# Break-even cost of pre-bond die testing

## Statement

A power module carries $n$ parallel silicon IGBT dies. Each die costs $c$ and is good with probability $y$, where $0<y<1$. Assembling one module costs $a$. A perfect pre-bond test costs $t$ per die tested. Testing lowers the expected cost per good module if and only if $t<t^*$, where

$$
t^*=\frac{y}{n}\left(\frac{nc+a}{y^n}-a\right)-c .
$$

At $t=t^*$ the two flows cost the same, and for $t>t^*$ the untested flow is cheaper. The saving per good module is

$$
C_{\mathrm u}-C_{\mathrm t}=\frac{n}{y}\,(t^*-t),
$$

where $C_{\mathrm u}$ and $C_{\mathrm t}$ are the expected costs per good module without and with the pre-bond test.

## Premises and conventions

1. The number of dies $n\ge 1$ is an integer, and $c>0$, $a>0$, $t\ge 0$.
2. Dies are good or bad independently of one another, each good with the same probability $y$.
3. A module is good if and only if all its $n$ dies are good. Assembly is lossless: it neither damages a good die nor repairs a bad one.
4. The pre-bond test is perfect: it passes every good die, rejects every bad die and damages none.
5. The cost $a$ covers everything spent on a module besides its dies and their pre-bond tests, including a perfect final test. It is the same in both flows.
6. Rejected dies and rejected modules are scrapped whole, with no salvage value and no disposal cost.
7. The cost per good module is the expected expenditure from one good module to the next. These expenditures are independent and identically distributed with finite mean, so by the strong law of large numbers this expectation is also the long-run total cost divided by the number of good modules.

## Proof

**Step 1: mean waiting time.** Let independent trials succeed with probability $p>0$, and let $N$ be the number of trials up to and including the first success. The event $N>k$ means that the first $k$ trials all fail, so it has probability $(1-p)^k$. Summing these tail probabilities gives the mean:

$$
E[N]=\sum_{k=0}^{\infty}P(N>k)=\sum_{k=0}^{\infty}(1-p)^k=\frac1p .
$$

**Step 2: cost without the pre-bond test.** By premises 2 and 3, a module built from $n$ untested dies is good with probability $y^n$. Step 1 with $p=y^n$ shows that $1/y^n$ modules are built on average for each good one. Every module built costs $nc+a$, whether it is good or bad. Hence

$$
C_{\mathrm u}=\frac{nc+a}{y^n}.
$$

**Step 3: cost with the pre-bond test.** Dies are tested until $n$ good ones have been collected. The number of dies tested is the sum of $n$ waiting times, each with mean $1/y$ by Step 1 with $p=y$. Its mean is therefore $n/y$. Every tested die costs $c+t$, including those rejected. The $n$ accepted dies are then assembled once, at cost $a$, and premises 3 and 4 make the resulting module good. Hence

$$
C_{\mathrm t}=\frac{n(c+t)}{y}+a .
$$

**Step 4: comparison.** Testing is cheaper when $C_{\mathrm t}<C_{\mathrm u}$, that is, when

$$
\frac{n(c+t)}{y}+a<\frac{nc+a}{y^n}.
$$

Subtract $a$ from both sides, then multiply by $y/n$. This factor is positive, so the inequality keeps its direction:

$$
c+t<\frac{y}{n}\left(\frac{nc+a}{y^n}-a\right).
$$

Subtracting $c$ gives $t<t^*$. Each operation is reversible, which proves both directions of the condition. The same operations applied to an equality or to the opposite inequality settle the cases $t=t^*$ and $t>t^*$.

**Step 5: saving.** The definition of $t^*$ rearranges to

$$
\frac{nc+a}{y^n}=\frac{n(c+t^*)}{y}+a .
$$

The left side is $C_{\mathrm u}$. Subtracting $C_{\mathrm t}$ cancels $a$ and $nc/y$, leaving $n(t^*-t)/y$. This is the stated saving: $n/y$ dies are tested per good module, and each contributes $t^*-t$. $\blacksquare$

## Equivalent forms and consequences

**Separation of die and assembly costs.** Multiplying out the bracket in $t^*$ gives

$$
t^*=c\left(y^{1-n}-1\right)+\frac{a}{n}\left(y^{1-n}-y\right).
$$

The first term is the part of the break-even cost proportional to the die cost. The second is the part proportional to the assembly cost.

**Positivity.** The finite geometric series gives

$$
y^{1-n}-1=(1-y)\sum_{j=1}^{n-1}y^{-j},
\qquad
y^{1-n}-y=(1-y)\sum_{j=0}^{n-1}y^{-j}.
$$

For $n=1$ the first sum is empty and equals zero. Therefore

$$
t^*=(1-y)\left[c\sum_{j=1}^{n-1}y^{-j}+\frac{a}{n}\sum_{j=0}^{n-1}y^{-j}\right].
$$

Every factor is nonnegative and the assembly term is positive, so $t^*>0$. Under the premises, a sufficiently cheap test lowers the cost at any yield between 0 and 1.

**One die.** For $n=1$ the result reduces to $t^*=a(1-y)$. The test then pays if it costs less than the expected assembly expenditure on a bad die.

**Number of dies.** Increasing $n$ to $n+1$ adds the positive term $y^{-n}$ to the first sum. The assembly term contains the mean of $y^0,y^{-1},\ldots,y^{-(n-1)}$. Since $y<1$, the added term $y^{-n}$ exceeds all of these and raises their mean. Thus $t^*$ increases with $n$ at fixed $y$, $c$ and $a$.

**Die yield.** Differentiating the separated form at fixed $n$, $c$ and $a$ gives

$$
\frac{\partial t^*}{\partial y}
=-(n-1)c\,y^{-n}-\frac{a}{n}\left[(n-1)y^{-n}+1\right]<0 .
$$

The break-even test cost therefore falls as the yield rises. For $n\ge2$ it grows without bound as $y\to0$ and tends to zero as $y\to1$. By continuity and strict monotonicity, each test cost $t>0$ has one break-even yield $y^*$ between 0 and 1, and testing is cheaper when $y<y^*$.

**Yield close to one.** At $y=1$ the derivative equals $-[(n-1)c+a]$. To first order in the bad-die fraction $1-y$,

$$
t^*\simeq(1-y)\left[(n-1)c+a\right].
$$

The bracket is the cost of the other $n-1$ dies and the assembly, which are lost when a module contains one bad die. Each power $y^{-j}$ in the two sums is at least 1, so this first-order expression is also a lower bound on $t^*$.

## Numerical illustration

Consider a model power module with 6 parallel silicon IGBT dies. All costs are in one common currency unit. The assumed die cost is 8, the assumed assembly cost is 40, the assumed die yield is 0.96, and the assumed test cost is 1.5 per die.

The die term of the separated form is 1.81, and the assembly term is 1.78. Their sum is the break-even test cost, $t^*=$ 3.59 per die. The assumed test cost lies below it, so testing lowers the cost per good module.

| Quantity per good module | Without pre-bond test | With pre-bond test |
|---|---:|---:|
| Mean number of modules assembled | 1.278 | 1 |
| Mean number of dies used or tested | 7.665 | 6.250 |
| Expected cost | 112.4 | 99.4 |

The saving is 13.0 per good module. It equals the mean number of dies tested, 6.250, times the margin $t^*-t=$ 2.09 per die.

With the costs and the number of dies unchanged, the break-even yield is $y^*=$ 0.9822. The assumed die yield is below this value, which gives the same decision: test the dies before bonding.

At which die yields does the pre-bond test pay for itself? The plot shows the break-even cost $t^*$ and its first-order form against the die yield, with 6 dies per module, a die cost of 8 and an assembly cost of 40 held fixed; the horizontal line is the assumed test cost of 1.5 per die. The curve of $t^*$ falls through this line at $y^*$, so testing is cheaper to the left of the crossing, while the first-order form stays below $t^*$ and approaches it as the yield tends to one.

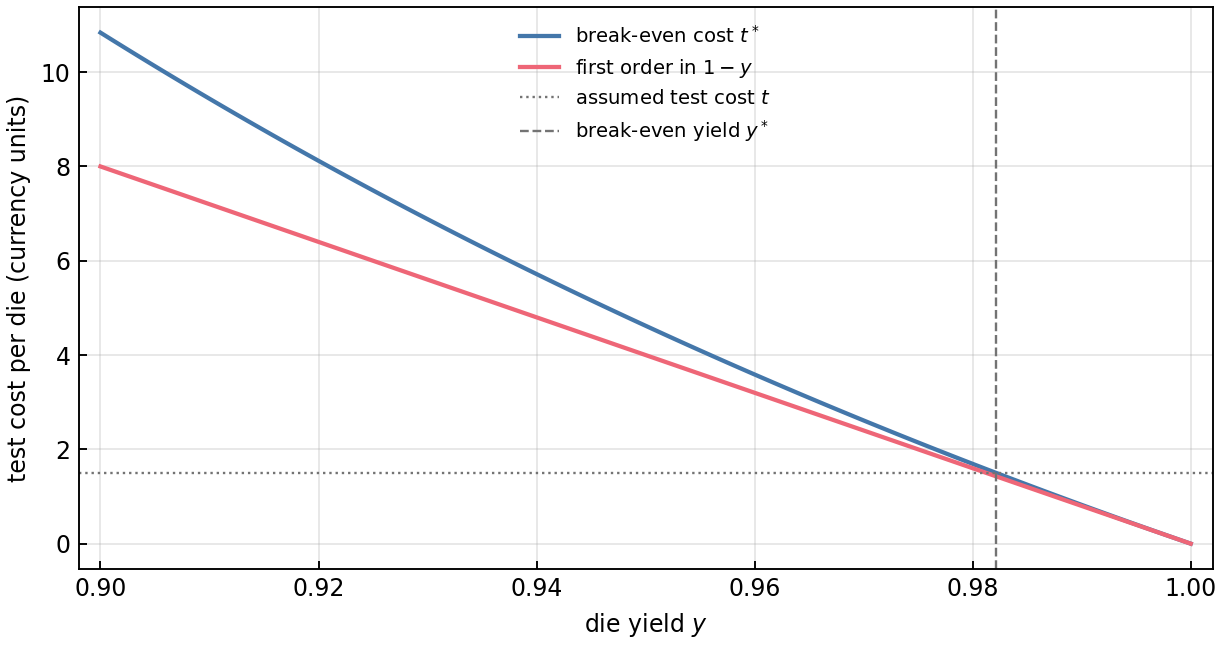

